\section{Limits and scaling of the Mason--Young--Tracy decomposition}

\subsection{The identity and its premises}

Let $x$ be the column of $m$ sensor readings from one run, with in-control mean $\mu$ and positive definite covariance matrix $\Sigma$, both known until Section~\ref{s:n}. With $d=x-\mu$, Hotelling's statistic is $T^2=d^\top\Sigma^{-1}d$. Fix any ordering of the sensors. Let $d_{<j}$ and $\Sigma_{<j}$ be the deviations and the covariance matrix of the first $j-1$ sensors, and $c_j$ the column of their covariances with $x_j$. The linear regression prediction of $x_j$ and its residual variance are
\begin{equation}\label{e:reg}
\hat x_j=\mu_j+c_j^\top\Sigma_{<j}^{-1}d_{<j},\qquad s_j^2=\Sigma_{jj}-c_j^\top\Sigma_{<j}^{-1}c_j,
\end{equation}
with $\hat x_1=\mu_1$ and $s_1^2=\Sigma_{11}$. The residual $e_j=x_j-\hat x_j$ has covariance $c_j-\Sigma_{<j}\Sigma_{<j}^{-1}c_j=0$ with the earlier readings, so it is uncorrelated with the earlier residuals. In matrix form $e=Ld$, where $L$ is lower triangular with unit diagonal and $L\Sigma L^\top=D=\mathrm{diag}(s_j^2)$. Inversion gives $\Sigma^{-1}=L^\top D^{-1}L$, and hence the Mason--Young--Tracy decomposition
\begin{equation}\label{e:myt}
T^2=\sum_{j=1}^m z_j^2,\qquad z_j=\frac{x_j-\hat x_j}{s_j}.
\end{equation}
The sum is the same for every ordering, while each term depends on which sensors precede it.

For statements about probabilities we take $x$ to be Gaussian. Then $\hat x_j$ and $s_j^2$ are the conditional mean and variance, the $z_j$ are independent standard normal variables, and $T^2$ follows the $\chi^2_m$ law. An alarm is raised when $T^2>h$, with $h$ set by the false-alarm probability $\alpha$. A fault is a shift $\Delta$ of the mean at unchanged $\Sigma$, and an offset is a fault in a single reading. Under a fault $T^2$ is noncentral $\chi^2_m$ with noncentrality
\begin{equation}
\lambda=b^2=\Delta^\top\Sigma^{-1}\Delta=\sum_j(\mathrm{E}z_j)^2,
\end{equation}
and $(\mathrm{E}z_j)^2/\lambda$ is called the share of term $j$. The standard normal density and distribution function are written $\phi$ and $\Phi$.

\subsection{Dimensional analysis and a sputtering model}

The entry $\Sigma_{jk}$ carries the unit of $x_jx_k$, so $e_j$ and $s_j$ carry the unit of $x_j$. A change of unit and zero, $x_j\to k_jx_j+l_j$ with $k_j>0$, multiplies both by $k_j$ and leaves $z_j$ unchanged. Each term is therefore a function of the standardised deviations $d_j/\sqrt{\Sigma_{jj}}$ and the $m(m-1)/2$ correlation coefficients. The alarm probability is a function of three pure numbers, $\lambda$, $m$ and $\alpha$.

Consider reactive sputtering of titanium nitride at pressure $p_0=0.4$~Pa, target voltage magnitude $V_0=500$~V and current $I_0=12$~A. The relative deviations $q=p/p_0-1$, $v=V/V_0-1$ and $i=I/I_0-1$ are assumed to obey the linear model
\begin{equation}
q=\sigma_p\xi_1,\qquad v=-\gamma q+\sigma_c\xi_2,\qquad i=-v+\sigma_w\xi_3,
\end{equation}
with independent standard normal $\xi_j$. Here $\gamma$ couples voltage to pressure, $\sigma_c$ measures the voltage fluctuation at fixed pressure, and $\sigma_w$ measures the fluctuation of $v+i$, the linearised relative deviation of the power $VI$. We assume $\gamma=0.2$, $\sigma_p=2\%$, $\sigma_c=0.5\%$ and $\sigma_w=0.1\%$; all numbers below belong to this model.

Rescaling $q$, and rescaling $v$ and $i$ together, removes two of the four parameters and leaves the groups
\begin{equation}
\kappa=\gamma\sigma_p/\sigma_c=0.800,\qquad \eta=\sigma_w/\sigma_c=0.200.
\end{equation}
The variances of $v$ and $i$ are $\sigma_c^2(1+\kappa^2)$ and $\sigma_c^2(1+\kappa^2+\eta^2)$, and the correlations are
\begin{equation}
\rho_{pV}=-\frac{\kappa}{\sqrt{1+\kappa^2}},\qquad \rho_{VI}=-\sqrt{\frac{1+\kappa^2}{1+\kappa^2+\eta^2}},\qquad \rho_{pI}=\rho_{pV}\rho_{VI}.
\end{equation}
Their values are $-0.625$, $-0.988$ and $0.617$. For the orderings $(p,V,I)$, $(V,p,I)$ and $(p,I,V)$ in turn, Eqs.~\eqref{e:reg} and \eqref{e:myt} give
\begin{align}
T^2&=\frac{q^2}{\sigma_p^2}+\frac{(v+\gamma q)^2}{\sigma_c^2}+\frac{(i+v)^2}{\sigma_w^2}\label{e:a}\\
&=\frac{v^2}{\sigma_c^2(1+\kappa^2)}+\frac{1+\kappa^2}{\sigma_p^2}\Big[q+\frac{\kappa^2v}{\gamma(1+\kappa^2)}\Big]^2+\frac{(i+v)^2}{\sigma_w^2}\\
&=\frac{q^2}{\sigma_p^2}+\frac{(i-\gamma q)^2}{\sigma_c^2(1+\eta^2)}+\frac{1+\eta^2}{\sigma_w^2}\Big[v+\gamma q+\frac{i-\gamma q}{1+\eta^2}\Big]^2.
\end{align}

\subsection{Weak and strong correlation}

Let $A$ and $B$ be adjacent in the ordering, let $u_A$ and $u_B$ be their standardised residuals on the sensors preceding both, and let $\rho$ be the correlation of these residuals. Exchanging $A$ and $B$ leaves the other terms unchanged, and the pair contributes
\begin{equation}
u_A^2+\frac{(u_B-\rho u_A)^2}{1-\rho^2}=\frac{(u_A+u_B)^2}{2(1+\rho)}+\frac{(u_A-u_B)^2}{2(1-\rho)}.
\end{equation}
For small $\rho$ this is $u_A^2+u_B^2-2\rho u_Au_B+O(\rho^2)$, and the cross term belongs to whichever sensor comes second. For small $\epsilon=1+\rho$ it is $(u_A+u_B)^2/(2\epsilon)+(u_A-u_B)^2/4+O(\epsilon)$, and the divergent part again belongs to the second sensor. The limit $\rho\to1$ follows by reversing the sign of $u_B$.

An offset on $A$ displaces $u_A$ and leaves $u_B$ alone. If $A$ comes second, its term takes the whole contribution of the pair to $\lambda$. If $A$ comes first, a fraction $\rho^2$ passes to the term of the fault-free sensor $B$, so the larger term changes owner at $\rho^2=1/2$. In the model $\rho=\rho_{pV}$ for the pair $(p,V)$, and $\rho=-(1+\eta^2)^{-1/2}$ for $(I,V)$ at given $p$. The voltage term thus takes a share $F_p$ of a pressure offset in the ordering $(p,V,I)$, and a share $F_I$ of a current offset in the ordering $(p,I,V)$:
\begin{align}
F_p&=\frac{\kappa^2}{1+\kappa^2}=\begin{cases}\kappa^2-\kappa^4+\dots,&\kappa\ll1,\\1-\kappa^{-2}+\dots,&\kappa\gg1,\end{cases}\\
F_I&=\frac1{1+\eta^2}=\begin{cases}1-\eta^2+\dots,&\eta\ll1,\\\eta^{-2}-\eta^{-4}+\dots,&\eta\gg1.\end{cases}
\end{align}
The crossovers lie at $\kappa=1$ and $\eta=1$, and the model has $F_p=0.390$ and $F_I=0.962$.

Take a run with $p=0.404$~Pa, $V=500.5$~V and $I=12.048$~A, each within one marginal standard deviation of its mean. Its terms are as follows.
\begin{center}
\begin{tabular}{lcccc}
Ordering & $p$ term & $V$ term & $I$ term & $T^2$\\\hline
$(p,V,I)$ & 0.250 & 0.360 & 25.000 & 25.61\\
$(V,p,I)$ & 0.586 & 0.024 & 25.000 & 25.61\\
$(p,I,V)$ & 0.250 & 25.206 & 0.154 & 25.61
\end{tabular}
\end{center}
The largest term belongs to whichever of $V$ and $I$ comes later, so it signals a departure from their joint relation without singling out either sensor.

\subsection{False-alarm probability and fault size}

For $m=3$ the vector $z$ is a standard normal vector displaced by a distance $b$. Integration over directions gives the density $(r/b)[\phi(r-b)-\phi(r+b)]$ for its length $r$. Integrating this from $a=\sqrt h$ to infinity gives the alarm probability
\begin{equation}\label{e:P}
P=\Phi(b-a)+\Phi(-a-b)+\frac{\phi(a-b)-\phi(a+b)}{b}.
\end{equation}
At $b\to0$ it becomes $\alpha=2\Phi(-a)+2a\phi(a)$. For small $h$, expansion of the in-control density $2r^2\phi(r)$ gives $1-\alpha=\sqrt{2/\pi}\,h^{3/2}(1/3-h/10+\dots)$. For large $h$, the Mills expansion $\Phi(-a)=\phi(a)[a^{-1}-a^{-3}+O(a^{-5})]$ gives
\begin{equation}\label{e:h}
h=2\ln(1/\alpha)+\ln(2h/\pi)+2/h+O(h^{-2}).
\end{equation}
We choose $\alpha=0.0027$, for which the unexpanded relation yields $h=14.16$; the run tabulated above raises an alarm.

For a small fault the density of $r$ is $2r^2\phi(r)[1+\lambda(r^2-3)/6+O(\lambda^2)]$. Since $r^2(r^2-3)\phi(r)$ is the derivative of $-r^3\phi(r)$,
\begin{equation}
P=\alpha+\tfrac13a^3\phi(a)\,\lambda+O(\lambda^2).
\end{equation}
The excess alarm probability is quadratic in the fault amplitude. The term linear in $\lambda$ equals $\alpha$ at the crossover $\lambda_0=3\alpha/[a^3\phi(a)]=0.452$, which tends to $6/h$ for large $h$.

For a large fault put $w=b-a$ at fixed $a$. The terms of Eq.~\eqref{e:P} with argument $a+b$ carry the relative factor $e^{-2ab}$, and the Mills expansion of the others gives the probability of a miss,
\begin{equation}
1-P=\phi(w)\Big[\frac{a}{bw}-\frac1{w^3}+O(w^{-5})\Big].
\end{equation}

Between these regimes lies the half-detection point $\lambda_{1/2}=b_{1/2}^2$, where $P=1/2$. For large $h$ put $\delta=a-b$ and drop the terms with argument $a+b$. The condition becomes $1/b=[\Phi(\delta)-1/2]/\phi(\delta)=\delta+\delta^3/3+\dots$, whence $\delta=1/b-1/(3b^3)+\dots$. Substitution in $h=(b+\delta)^2$ gives
\begin{equation}
\lambda_{1/2}=h-2-\frac1{3h}+O(h^{-2}).
\end{equation}
This expansion gives 12.133, and the root of Eq.~\eqref{e:P} is 12.130.

\subsection{Detectable offsets}

Place the sensor with the offset last, so that the earlier residuals are unaffected. Then $\lambda=\Delta_j^2/\tilde s_j^2$, where $\tilde s_j^2=1/(\Sigma^{-1})_{jj}$ is its variance conditional on all the others. The offset detected in half of the runs is $b_{1/2}\tilde s_j$. The coefficients of $q^2$, $v^2$ and $i^2$ in Eq.~\eqref{e:a} give, in relative units, $\tilde s_I=\sigma_w$ and
\begin{align}
\tilde s_p&=\frac{\sigma_p}{\sqrt{1+\kappa^2}}=\begin{cases}\sigma_p(1-\kappa^2/2+\dots),&\kappa\ll1,\\(\sigma_c/\gamma)(1-\kappa^{-2}/2+\dots),&\kappa\gg1,\end{cases}\\
\tilde s_V&=\frac{\sigma_w}{\sqrt{1+\eta^2}}=\begin{cases}\sigma_w(1-\eta^2/2+\dots),&\eta\ll1,\\\sigma_c(1-\eta^{-2}/2+\dots),&\eta\gg1.\end{cases}
\end{align}
At large $\kappa$ the detectable pressure offset is therefore set by the voltage fluctuation $\sigma_c$, and at small $\eta$ the detectable voltage offset is set by the power fluctuation $\sigma_w$. The ratios $G_j=\Sigma_{jj}/\tilde s_j^2$ of marginal to conditional variance are
\begin{equation}
G_p=1+\kappa^2,\qquad G_V=(1+\kappa^2)(1+\eta^{-2}),\qquad G_I=1+\frac{1+\kappa^2}{\eta^2}.
\end{equation}
Multiplication by $p_0$, $V_0$ and $I_0$ restores the units.
\begin{center}
\begin{tabular}{lcccc}
Sensor & $\sqrt{\Sigma_{jj}}$ & $\tilde s_j$ & $b_{1/2}\tilde s_j$ & $G_j$ (no unit)\\\hline
$p$ (mPa) & 8 & 6.25 & 21.8 & 1.64\\
$V$ (V) & 3.20 & 0.490 & 1.71 & 42.6\\
$I$ (mA) & 77.8 & 12 & 41.8 & 42
\end{tabular}
\end{center}

A two-sided chart on the faulty sensor alone, with the same $\alpha$, has limits at $a_1$ marginal standard deviations, where $2\Phi(-a_1)=\alpha$. It detects half of the offsets of $b_1$ standard deviations, where $\Phi(b_1-a_1)+\Phi(-b_1-a_1)=1/2$, so that $b_1=3.00$. In the same units $T^2$ needs $b_{1/2}/\sqrt{G_j}$, which is smaller when
\begin{equation}
G_j>G_*=(b_{1/2}/b_1)^2=1.35.
\end{equation}
For pressure this requires $\kappa>0.590$, and for current, at the model's $\kappa$, it requires $\eta<2.17$. All three sensors of the model satisfy $G_j>G_*$.

\subsection{Telling voltage from current}

Suppose that a run contains either a positive voltage offset or a positive current offset, equally likely and with the same known $\lambda$. By Eq.~\eqref{e:a} they displace $z$ along $(0,\eta,1)$ and $(0,0,1)$, which enclose the angle $\theta=\arctan\eta$. The two means are a distance $2b\sin(\theta/2)$ apart, and the noise along the line joining them is standard normal. Choosing the nearer mean, whether or not an alarm occurs, therefore errs with probability
\begin{equation}
P_e=\Phi\big(-b\sin(\theta/2)\big).
\end{equation}
With $b=\Delta_I/\sigma_w$ for the relative current offset $\Delta_I$, the expansions $\theta=\eta-\eta^3/3+\dots$ and $\theta=\pi/2-1/\eta+\dots$ give
\begin{equation}
b\sin\frac\theta2=\begin{cases}\dfrac{\Delta_I}{2\sigma_c}\Big(1-\dfrac{3\eta^2}8+\dots\Big),&\eta\ll1,\\[2ex]\dfrac{\Delta_I}{\sqrt2\,\sigma_w}\Big(1-\dfrac1{2\eta}+\dots\Big),&\eta\gg1.\end{cases}
\end{equation}
As $\sigma_w\to0$ at fixed $\Delta_I$ and $\sigma_c$, detection becomes certain while $P_e$ tends to $\Phi(-\Delta_I/2\sigma_c)$. At small $\eta$ the scale of detection is thus $\sigma_w$ and the scale of identification is $\sigma_c$.

The model has $\theta=11.3$ degrees and $P_e=0.366$ at the half-detection point. Reducing $P_e$ to a chosen 5\% takes a current offset of 200~mA, which is 4.79 times the half-detection offset. The two offsets coincide at the crossover $\eta=1.50$.

Solving $P_e=\Phi(-b\sin(\theta/2))$ for the current offset at $P_e=5\%$ gives the identification curve, plotted against $\eta$ together with the half-detection offset $b_{1/2}\sigma_wI_0$, at fixed $\sigma_c=0.5\%$ and $I_0=12$~A. As $\eta$ decreases, the half-detection offset falls in proportion, while the offset needed for identification levels off at 197~mA. The model already lies close to this floor, so a smaller power fluctuation would improve detection but hardly help to tell voltage from current.

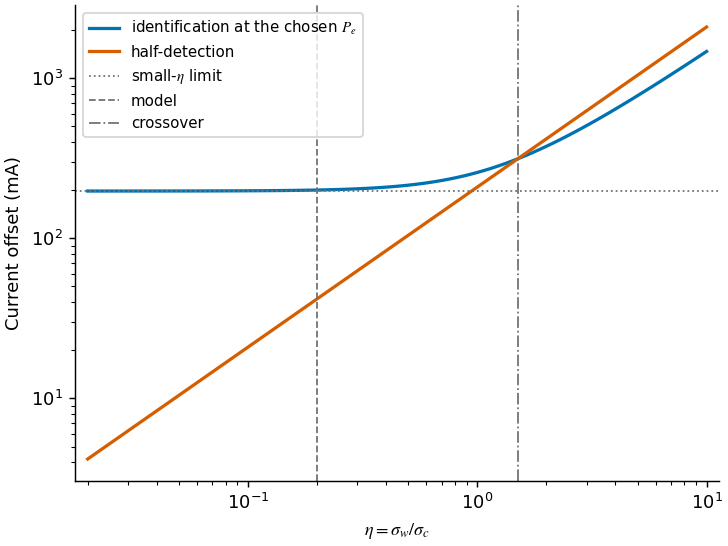

\subsection{Number of sensors}

For one sensor $\lambda_{1/2}=b_1^2=9.00$. For general $m$ the first three cumulants of $T^2$ are $K_1=m+\lambda$, $K_2=2(m+2\lambda)$ and $K_3=8(m+3\lambda)$. For large $m$ and $\lambda=O(\sqrt m)$, the Cornish--Fisher expansion puts the quantile with normal deviate $\zeta$ at
\begin{equation}
K_1+\zeta\sqrt{K_2}+(\zeta^2-1)\frac{K_3}{6K_2}+O(m^{-1/2}).
\end{equation}
Taking $\lambda=0$ and $\Phi(-\zeta_\alpha)=\alpha$ gives $h=m+\zeta_\alpha\sqrt{2m}+\frac23(\zeta_\alpha^2-1)$ to this order. Taking $\zeta=0$ gives the median $m+\lambda-\frac23$ under a fault. Equating the two,
\begin{equation}
\lambda_{1/2}=\zeta_\alpha\sqrt{2m}+\tfrac23\zeta_\alpha^2+O(m^{-1/2}).
\end{equation}
The two terms are equal at $m=2\zeta_\alpha^2/9=1.72$. Added fault-free sensors that are uncorrelated with the original ones leave $\lambda$ unchanged, so the half-detection offset grows asymptotically as $m^{1/4}$. For $m=100$ the expansion gives $\lambda_{1/2}=44.5$, which multiplies the tabulated half-detection offsets by 1.92.

\subsection{Size of the reference sample}\label{s:n}

Now replace $\mu$ and $\Sigma$ by the mean and the covariance matrix $S$, with divisor $n-1$, of $n$ independent in-control runs. For $n\le m$ the matrix $S$ is singular. For $n>m$ it is positive definite with probability one, and Eq.~\eqref{e:myt} holds with $s_j^2$ equal to the residual sum of squares divided by $n-1$. Dividing by $n-j$ instead would multiply term $j$ by $(n-j)/(n-1)$ and break the identity.

For a new in-control run independent of the reference runs, Hotelling's theorem states that
\begin{equation}
T^2=\frac{n^2-1}{n}\,y,\qquad y=\frac XY,
\end{equation}
where $X$ and $Y$ are independent $\chi^2$ variables with $m$ and $\nu=n-m$ degrees of freedom. The mean of $1/Y$ is $1/(\nu-2)$ for $\nu>2$ and infinite otherwise, so $\mathrm{E}T^2=m(n^2-1)/[n(n-m-2)]$ for $n>m+2$. The first $j$ terms of Eq.~\eqref{e:myt} sum to the statistic of the first $j$ sensors, and subtracting successive means gives
\begin{equation}
\mathrm{E}z_j^2=\frac{(n^2-1)(n-2)}{n(n-j-1)(n-j-2)}=1+\frac{2j+1}{n}+O(n^{-2}),\qquad n>j+2.
\end{equation}
Later terms are thus inflated more than earlier ones, whatever the correlations.

The ratio $y$ has density $y^{m/2-1}(1+y)^{-n/2}/B$, where $B$ is the beta function of $m/2$ and $\nu/2$. Let $y_\alpha$ be its upper $\alpha$ point, so that the alarm limit is $h_n=(n^2-1)y_\alpha/n$. For a small sample with $y_\alpha\gg n$, expansion of the density in $1/y$ and integration give
\begin{equation}
\alpha=\frac{2y_\alpha^{-\nu/2}}{\nu B}\Big[1-\frac{n\nu}{2(\nu+2)y_\alpha}+\dots\Big].
\end{equation}
The limit then grows as $\alpha^{-2/\nu}$, in place of the logarithm in Eq.~\eqref{e:h}.

For a large sample, $W=Y/\nu$ has mean 1 and variance $2/\nu$. With $Q$ the upper tail probability of $\chi^2_m$, the probability that $X/W$ exceeds $t$ is $\mathrm{E}\,Q(tW)=Q(t)+t^2Q''(t)/\nu+O(\nu^{-2})$. Since $Q''/Q'=(m-2-t)/(2t)$, it equals $\alpha$ at $t=h+h(h-m+2)/(2\nu)$ to first order. Multiplying by $(n^2-1)/(n\nu)=1+m/n+O(n^{-2})$ gives
\begin{equation}
h_n=h\Big[1+\frac{n_*}{n}+O(n^{-2})\Big],\qquad n_*=\frac{h+m+2}{2}.
\end{equation}
The correction equals the leading term at the crossover $n=n_*$, which is 9.58 for the three sputtering sensors. With $n=50$ reference runs the three terms have means 1.063, 1.110 and 1.159. The first-order limit is 16.9, and integration of the density of $y$ gives $h_n=17.4$. Keeping the limit $h$ with this sample would raise the false-alarm probability from 0.27\% to 0.79\%.